# How large is the gap between two DFT+U corrections? Limits and scaling for a d⁹ shell

Two double-counting schemes, around mean field (AMF) and the fully localised limit (FLL), turn one interaction energy into two different corrections. This guide derives their offset and follows it to its limits. At each **Predict** prompt, stop and commit to an answer before reading on.

## 1. Conventions and the two corrections

A correlated shell has $M=2l+1$ orbitals per spin. Its density matrix is diagonal in spin, with blocks $n_s$ whose eigenvalues lie between 0 and 1. Write $N_s=\mathrm{Tr}\,n_s$ and $\bar n_s=N_s/M$. The interaction is orbital-averaged: a pair of opposite spins costs $U$, and a pair of equal spins in different orbitals costs $K=U-J$, with $0\le J<U$. Summing over pairs in the eigenbasis of $n_s$ gives

$$E_{\rm int}=U N_\uparrow N_\downarrow+\frac K2\sum_s\left(N_s^2-\mathrm{Tr}\,n_s^2\right).$$

A correction is $E=E_{\rm int}-E_{\rm dc}$, and its potential is $V_s=\partial E/\partial n_s$.

**Predict:** AMF evaluates $E_{\rm int}$ with every orbital of spin $s$ filled to $\bar n_s$. What replaces $\mathrm{Tr}\,n_s^2$?

It becomes $M\bar n_s^2=N_s^2/M$, so

$$E_{\rm dc}^{\rm AMF}=UN_\uparrow N_\downarrow+\frac K2\,\frac{2l}{2l+1}\sum_sN_s^2 .$$

Subtracting this from $E_{\rm int}$ leaves

$$E_{\rm AMF}=-\frac K2\sum_s\mathrm{Tr}\,(n_s-\bar n_s)^2\le 0 .$$

FLL instead uses the value of $E_{\rm int}$ for orbitals that are full or empty, where $\mathrm{Tr}\,n_s^2=N_s$, and keeps that expression for all $N_s$:

$$E_{\rm dc}^{\rm FLL}=UN_\uparrow N_\downarrow+\frac K2\sum_sN_s(N_s-1),\qquad E_{\rm FLL}=\frac K2\sum_s\mathrm{Tr}\,(n_s-n_s^2)\ge0 .$$

The terms $\mathrm{Tr}\,n_s^2$ cancel in the difference:

$$\Delta E\equiv E_{\rm FLL}-E_{\rm AMF}=\frac K2\,M\sum_s\bar n_s(1-\bar n_s).$$

The potentials are $V_s^{\rm FLL}=K(\tfrac12-n_s)$ and $V_s^{\rm AMF}=K(\bar n_s-n_s)$, so

$$\Delta V_s=K\left(\tfrac12-\bar n_s\right).$$

This is the same shift for all orbitals of one spin. At a given density matrix, the splitting between orbitals of equal spin is therefore the same in both schemes.

## 2. Dimensional analysis

**Predict:** $U$ and $J$ are both energies. How many energy scales survive in the corrections?

One. The term $UN_\uparrow N_\downarrow$ cancels, and $E/K$ depends on the eigenvalues of $n_s$ alone. At a fixed density matrix, every correction and offset is proportional to

$$K=U\left(1-\frac JU\right).$$

For small $J/U$ the leading change is a relative reduction by $J/U$. As $J\to U$, the corrections vanish linearly in $U-J$. The halfway point is $J=U/2$.

The remaining parameters are dimensionless: filling, spin polarisation, orbital polarisation and shell size. A crossover in $K$ itself needs a second energy, which enters in section 7.

## 3. Filling

Take one spin channel, whose share of the offset is $\Delta E_s=\frac K2N_s(1-N_s/M)$.

**Predict:** Does a nearly full channel behave like a nearly empty one?

With $H_s=M-N_s$ holes, the two ends are

| Regime | $\Delta E_s$ | $\Delta V_s$ |
|---|---|---|
| $N_s\ll M$ | $\frac K2N_s\left(1-\frac{N_s}{M}\right)$ | $+\frac K2\left(1-\frac{2N_s}{M}\right)$ |
| $H_s\ll M$ | $\frac K2H_s\left(1-\frac{H_s}{M}\right)$ | $-\frac K2\left(1-\frac{2H_s}{M}\right)$ |

The energy is symmetric under exchange of electrons and holes, while the potential changes sign. The second term in each bracket is the leading correction.

The linear laws $KN_s/2$ and $KH_s/2$ meet at half filling, $N_s=M/2$. There they give $KM/4$, twice the true value $KM/8$. The same point is the maximum of $\Delta E_s$ and the zero of $\Delta V_s$. Below it, FLL places the shell's levels higher than AMF does; above it, lower.

## 4. Spin polarisation

Let $N=N_\uparrow+N_\downarrow$ and $m=N_\uparrow-N_\downarrow$. Since $\sum_sN_s^2=(N^2+m^2)/2$,

$$\Delta E=\frac K2\left[N-\frac{N^2+m^2}{2M}\right].$$

**Predict:** At fixed $N$, which scheme favours a moment more?

FLL does, relative to AMF: the offset falls by $Km^2/(4M)$. For small $m$ this is a quadratic correction to the unpolarised value. In a half-filled shell, $N=M$, the offset starts at $KM/4$ and vanishes at full polarisation, $m=M$. It has fallen to half its starting value at $m=M/\sqrt2$.

## 5. Orbital polarisation at fixed filling

Let $n_s^{(0)}$ have $N_s$ full orbitals and the rest empty, and interpolate from uniform filling:

$$n_s=\bar n_s+\lambda\left(n_s^{(0)}-\bar n_s\right),\qquad 0\le\lambda\le1 .$$

**Predict:** Which correction vanishes at $\lambda=0$, and which at $\lambda=1$?

With $D=M\sum_s\bar n_s(1-\bar n_s)$,

$$E_{\rm AMF}=-\frac K2D\lambda^2,\qquad E_{\rm FLL}=\frac K2D(1-\lambda^2).$$

AMF vanishes for the uniform shell and grows quadratically away from it. FLL vanishes for the integer shell; at $\lambda=1-\epsilon$ it is $KD\epsilon$ to leading order. Their magnitudes cross at $\lambda=1/\sqrt2$. Their difference, $KD/2$, does not depend on $\lambda$.

## 6. One hole: its weight and the shell size

Now fill the whole shell except for one minority-spin orbital, whose occupation is $1-h$. The hole weight $h$ runs from 0 to 1. Substitution gives

$$E_{\rm FLL}=\frac K2h(1-h),\qquad E_{\rm AMF}=-\frac K2\left(1-\frac1M\right)h^2 .$$

**Predict:** For a faint hole, $h\ll1$, which correction is larger in magnitude?

FLL, because it is linear in $h$ and AMF is quadratic. Setting the magnitudes equal gives $h=M/(2M-1)$, which is $5/9$ for a d shell. Above that weight, AMF is larger in magnitude.

The potential on the hole orbital is $K(h-\frac12)$ in FLL and $K(1-\frac1M)h$ in AMF. The first changes sign at $h=\frac12$; the second is positive for every $h>0$ when $M>1$.

At $h=1$, FLL vanishes and shell size alone sets the AMF value:

| $l$ | 0 | 1 | 2 | 3 | $l\to\infty$ |
|---|---|---|---|---|---|
| $-E_{\rm AMF}/K$ | 0 | 1/3 | 2/5 | 3/7 | 1/2 |

The leading correction to the large-shell limit is $-1/(2M)$. Half the limit is reached at $M=2$, between the s and p shells.

## 7. Small and large $K$: let the hole respond

So far the density matrix was fixed. Assume a second energy: the hole hops with amplitude $t>0$ between the d orbital and one ligand orbital of equal energy. With d weight $h$, the hopping energy is $-2t\sqrt{h(1-h)}$. Without a correction, its minimum is at $h=\frac12$. Add each correction from section 6 and minimise.

**Predict:** Will a small $K$ move the hole in both schemes?

**FLL.** Put $q=h(1-h)\le\frac14$. The energy is $-2t\sqrt q+Kq/2$, with slope $-t/\sqrt q+K/2$. For $K\le4t$ the slope is negative for all $q<\frac14$, so the hole stays at $h=\frac12$. For $K>4t$ the minimum is at $\sqrt q=2t/K$. There are then two mirror solutions, and we follow the d-rich one:

$$h=\frac12\left[1+\sqrt{1-\frac{16t^2}{K^2}}\right],\qquad 1-h\simeq\frac{4t^2}{K^2}\quad(K\gg t).$$

**AMF.** Put $a=K(1-1/M)$ with $M>1$. The stationary condition is

$$\frac{2h-1}{h\sqrt{h(1-h)}}=\frac at .$$

For $h<\frac12$ the left side is negative, so no solution lies there. For $\frac12<h<1$ its logarithmic derivative is

$$\frac2{2h-1}-\frac3{2h}+\frac1{2(1-h)} .$$

The first two terms add up to $(3-2h)/[2h(2h-1)]>0$, and the third is positive. The left side thus rises steadily from 0 to infinity, and there is one solution for each $K>0$. Expanding at the two ends gives

$$h\simeq\frac12+\frac a{8t}\quad(a\ll t),\qquad 1-h\simeq\frac{t^2}{a^2}\quad(a\gg t).$$

So a small $K$ moves the hole in AMF and leaves it in place in FLL. FLL has a sharp threshold at $K=4t$. AMF has a smooth crossover; define its position as the point where the small-$K$ line reaches $h=1$. That gives $a=4t$, or $K=4tM/(M-1)$, which is $5t$ for a d shell.

**Predict:** At large $K$, which scheme leaves more of the hole on the ligand?

FLL. Its ligand weight is larger by the factor $4(1-1/M)^2$, which is $64/25$ for a d shell.

The plot below shows, for a d shell, the ratio $K/t$ at which the minimum lies at a given d weight $h$. The AMF curve rises from zero, so any $K>0$ moves the hole, whereas the FLL curve starts at the threshold $K=4t$, below which the hole stays at $h=\frac12$. At every $h$ shown, FLL needs the larger $K/t$.

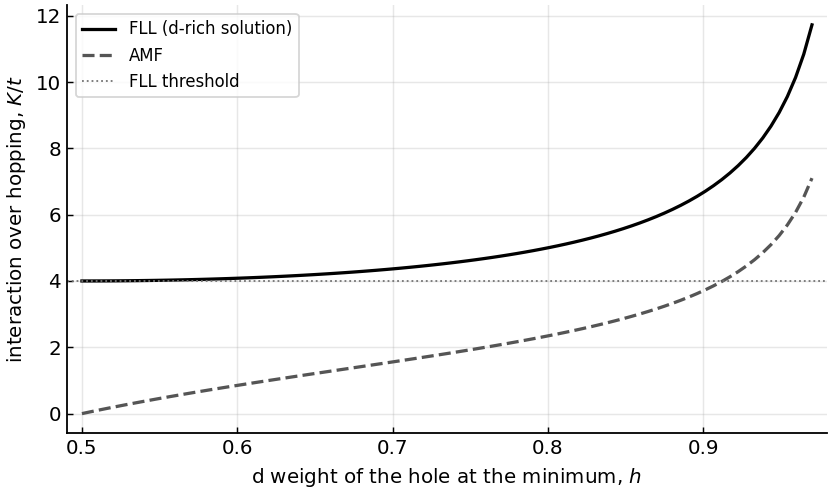

## 8. Numbers for a copper oxide memory layer

Consider a Cu site in a CuO memory layer. Formal ionic counting with O²⁻ leaves Cu²⁺, modelled here as d⁹ with $N_\uparrow=5$ and $N_\downarrow=4$. Assume $U=$ 8 eV, $J=$ 1 eV and, for the hopping model, $t=$ 1.2 eV. Then $K=$ 7.00 eV. The results below belong to this model.

**Predict:** The majority channel is full and the minority channel is filled to $4/5$. Which channel contributes to $\Delta E$, and which has the larger potential offset?

The energy offset comes from the minority channel alone, yet the potential offset is larger in the full majority channel:

| Ionic d⁹, $h=1$ | In units of $K$ | Value (eV) |
|---|---|---|
| $E_{\rm FLL}$ | 0 | 0 |
| $E_{\rm AMF}$ | $-2/5$ | −2.80 |
| $\Delta E$ | $2/5$ | 2.80 |
| $\Delta V_\uparrow$ | $-1/2$ | −3.50 |
| $\Delta V_\downarrow$ | $-3/10$ | −2.10 |

Both potential offsets are negative: FLL places the d levels lower than AMF does.

Now let the hole respond. The FLL threshold lies at $K=$ 4.80 eV and the AMF crossover at 6.00 eV. The assumed $K$ exceeds both, so the large-$K$ laws are the ones to compare:

| Scheme | $h$ at the minimum | $1-h$ at the minimum | Leading large-$K$ law for $1-h$ |
|---|---|---|---|
| FLL | 0.864 | 0.136 | 0.118 |
| AMF | 0.956 | 0.0437 | 0.0459 |

**Predict:** Could the sign of $\Delta V_\downarrow$ have told you which scheme gives the smaller d-hole weight?

Yes. The derivative of the offset with respect to hole weight is $-\Delta V_\downarrow=K(\frac12-h/M)$, which is positive for a d shell. Going from AMF to FLL therefore adds a cost for d holes at every $h$, and the hole moves towards the ligand.